# Next run: 80 k points at half the width

The test metal is a tight-binding chain of independent electrons, with hopping $t$ and 0.6 electrons per site. Fermi-Dirac smearing of width $\tau$ gives an energy and a free energy, and their mean $A$ estimates the ground-state energy. The figure splits the error of $A$ on a 40-point mesh into two parts.

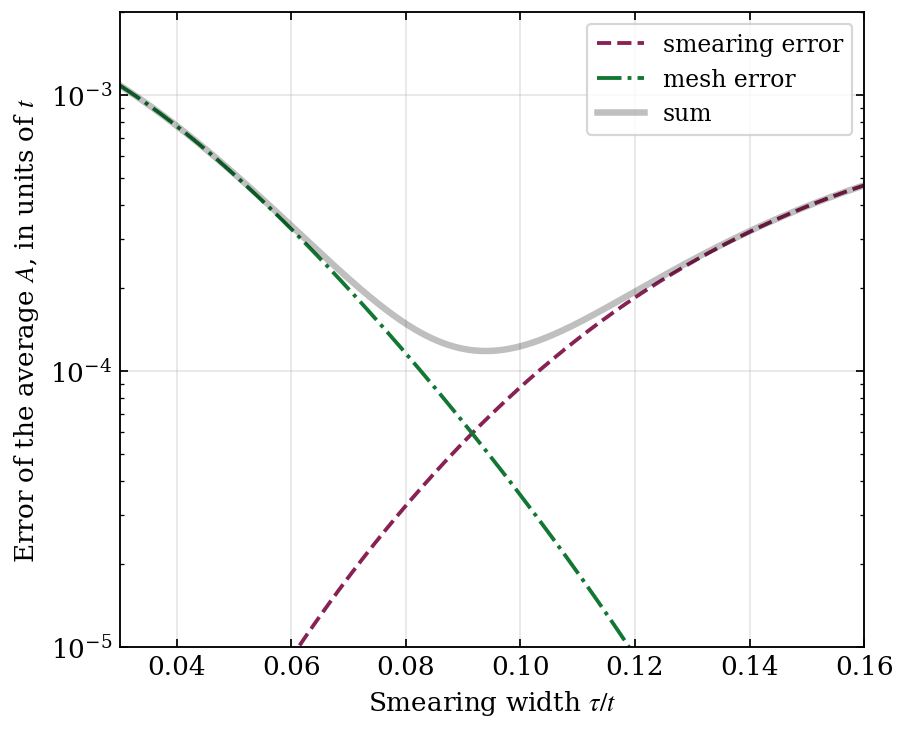

**Dashed curve.** This error comes from smearing alone, so more k points leave it unchanged. It leaves the bottom of the frame near $\tau = 0.06\,t$.

**Green curve.** This is the part a denser mesh removes. For a band linearised at the Fermi level it scales as $N_k^{-2}g(N_k\tau)$, where $N_k$ is the number of points and $g$ is a fixed function, since 40 and 80 points meet the Fermi level in the same phase. So 80 points at $0.06\,t$ should give a quarter of the green value at $0.12\,t$.

**Grey curve.** Adding the two parts predicts a total of about $1.2\times10^{-5}\,t$ for the new run. Compare that with the grey minimum: doubling the mesh should gain a factor of ten.

**Runs, both with 80 points**

1. $\tau = 0.06\,t$, to test the prediction.
2. $\tau = 0.12\,t$, as a control: the total should barely drop from grey to dashed.